\section*{Inverse problem: surface energy and sidewall shear from whisker thresholds}

\textbf{System.} Model metal whiskers on the plated finish of a chip-package lead. Each is a rigid cylinder of radius $a$, embedded to depth $d$, with a stress-free tip.

\textbf{Conventions.} Root stress $\sigma$ is positive in compression and measured relative to ambient pressure. $\gamma$: energy per area of the free sidewall. $\tau$: rate-independent shear resistance of the embedded sidewall. $u(x)$: standard error of $x$.

\subsection*{Problem}

The threshold stress for steady extrusion is recorded for five whiskers of equal radius $a=1.00\,\mathrm{\mu m}$. The data are made for this exercise; stresses are rounded to one decimal in MPa.

\begin{center}
\begin{tabular}{cc}
$d_i$ ($\mathrm{\mu m}$) & $\sigma_i$ (MPa)\\ \hline
1.0 & 4.3\\
2.0 & 7.1\\
3.0 & 10.2\\
4.0 & 13.3\\
5.0 & 16.1
\end{tabular}
\end{center}

Errors:
\begin{itemize}
\item each stress has an independent, zero-mean error with $s=0.1\,\mathrm{MPa}$, rounding included;
\item the radius has one calibration error common to all whiskers, $u(a)=0.02\,\mathrm{\mu m}$, independent of the stress errors;
\item depths are taken as error-free.
\end{itemize}

Infer $\gamma$ and $\tau$, taken as common to all five whiskers, with their errors. Predict the threshold at the same radius and depth $D=8\,\mathrm{\mu m}$.

\subsection*{1. Threshold law}

Isothermal advance by $\delta\ell$. Material joining the root has the same bulk free energy as the finish. The root stays at depth $d$, so the embedded interface area is constant; the tip keeps its shape. Energy terms:
\begin{itemize}
\item work done at the root: $\sigma\pi a^2\,\delta\ell$;
\item new free sidewall: $2\pi a\gamma\,\delta\ell$;
\item work against sidewall shear: $2\pi a d\,\tau\,\delta\ell$;
\item any other dissipation: $q\,\pi a^2\,\delta\ell$, with $q\ge 0$ per extruded volume.
\end{itemize}
Balance, divided by $\pi a^2\,\delta\ell$:
\begin{equation}
\sigma=\frac{2\gamma}{a}+\frac{2\tau d}{a}+q\;\ge\;\frac{2\gamma}{a}+\frac{2\tau d}{a}.
\end{equation}
The threshold is the equality, $q=0$. It is linear in depth:
\begin{equation}
\sigma=A+Bd,\qquad \gamma=\frac{aA}{2},\qquad \tau=\frac{aB}{2}.
\end{equation}
The intercept carries $\gamma$, the slope carries $\tau$.

\subsection*{2. Fit}

Let $n=5$, let bars denote means over the data, and let $S=\sum_i(d_i-\bar d)^2$. Setting the derivatives of $\sum_i(\sigma_i-A-Bd_i)^2$ with respect to $A$ and $B$ to zero gives
\begin{equation}
B=\frac{1}{S}\sum_i(d_i-\bar d)\,\sigma_i,\qquad A=\bar\sigma-B\bar d.
\end{equation}
Numbers: $A=1.26\,\mathrm{MPa}$, $B=2.98\,\mathrm{MPa/\mu m}$. Hence
\begin{equation}
\gamma=0.63\,\mathrm{J/m^2},\qquad \tau=1.49\,\mathrm{MPa}.
\end{equation}
Residual check: $\chi^2=\sum_i(\sigma_i-A-Bd_i)^2/s^2=3.6$. Its expectation is $n-2=3$ if the linear law and the stated $s$ hold.

The five recorded thresholds are compared with the fitted line $A+Bd$ as a function of embedded depth, all at $a=1.00\,\mathrm{\mu m}$. The points follow the line closely, and its continuation to $d=0$ meets the horizontal line at $A=2\gamma/a$, the surface-energy part of the threshold. The rise above that level is the shear part, $2\tau d/a$.

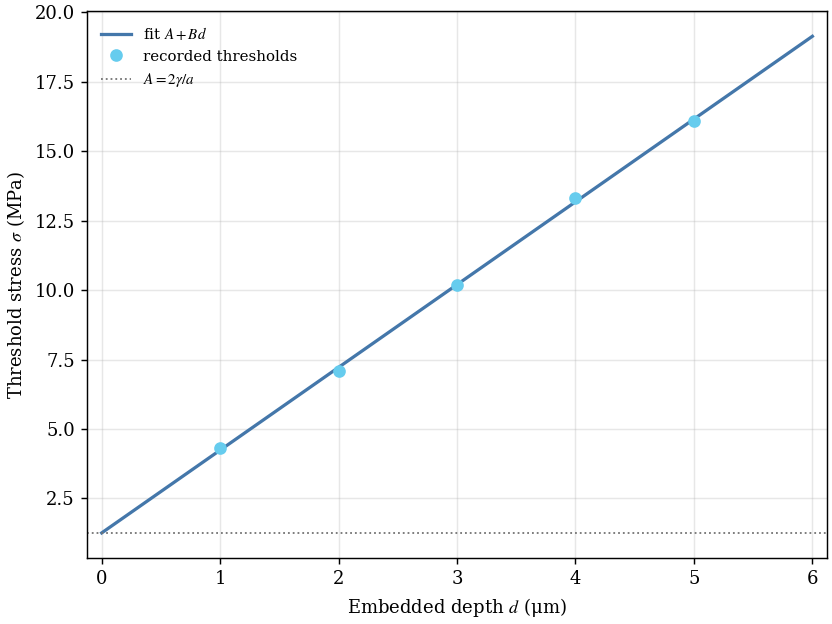

\subsection*{3. Stress errors into the line}

Let $e_i$ be the stress errors and $w_i=(d_i-\bar d)/S$. Then $\sum_i w_i=0$, $\sum_i w_i^2=1/S$, and
\begin{equation}
\delta B=\sum_i w_i e_i,\qquad \delta A=\sum_i\left(\frac1n-\bar d\,w_i\right)e_i.
\end{equation}
Independence of the $e_i$ gives
\begin{equation}
u^2(B)=\frac{s^2}{S},\qquad u^2(A)=s^2\left(\frac1n+\frac{\bar d^2}{S}\right),\qquad \mathrm{cov}(A,B)=-\frac{s^2\bar d}{S}.
\end{equation}

\subsection*{4. Errors of the parameters}

To first order, $\delta\gamma=(a\,\delta A+A\,\delta a)/2$ and $\delta\tau=(a\,\delta B+B\,\delta a)/2$. With $\delta a$ independent of the $e_i$:
\begin{equation}
u^2(\gamma)=\frac{a^2}{4}u^2(A)+\gamma^2\frac{u^2(a)}{a^2},\qquad
u^2(\tau)=\frac{a^2}{4}u^2(B)+\tau^2\frac{u^2(a)}{a^2},
\end{equation}
\begin{equation}
\mathrm{cov}(\gamma,\tau)=-\frac{a^2s^2\bar d}{4S}+\gamma\tau\,\frac{u^2(a)}{a^2}.
\end{equation}
Results:
\begin{equation}
u(\gamma)=0.05\,\mathrm{J/m^2},\qquad u(\tau)=0.03\,\mathrm{MPa}.
\end{equation}
\begin{itemize}
\item For $\gamma$ the stress term is the larger; for $\tau$ the radius term is.
\item Stress errors contribute a negative covariance between $\gamma$ and $\tau$, the radius error a positive one. The net correlation coefficient is $-0.21$.
\end{itemize}

\subsection*{5. Prediction at the same radius}

Since $2\gamma/a=A$ and $2\tau/a=B$, the radius and its error cancel:
\begin{equation}
\sigma_D=A+BD,\qquad u^2(\sigma_D)=s^2\left[\frac1n+\frac{(D-\bar d)^2}{S}\right].
\end{equation}
This gives $\sigma_D=25.1\,\mathrm{MPa}$ with $u(\sigma_D)=0.2\,\mathrm{MPa}$, the error of the fitted threshold.

\subsection*{6. What one radius cannot separate}

Suppose $q$ is nonzero and equal for all five whiskers. The slope is unchanged, but the intercept becomes $2\gamma/a+q$, so the fit returns
\begin{equation}
\gamma_{\mathrm{fit}}=\gamma+\frac{aq}{2}.
\end{equation}
The inferred $\tau$ stands. Apart from data error, the inferred $\gamma$ is then an upper bound, because $q\ge0$.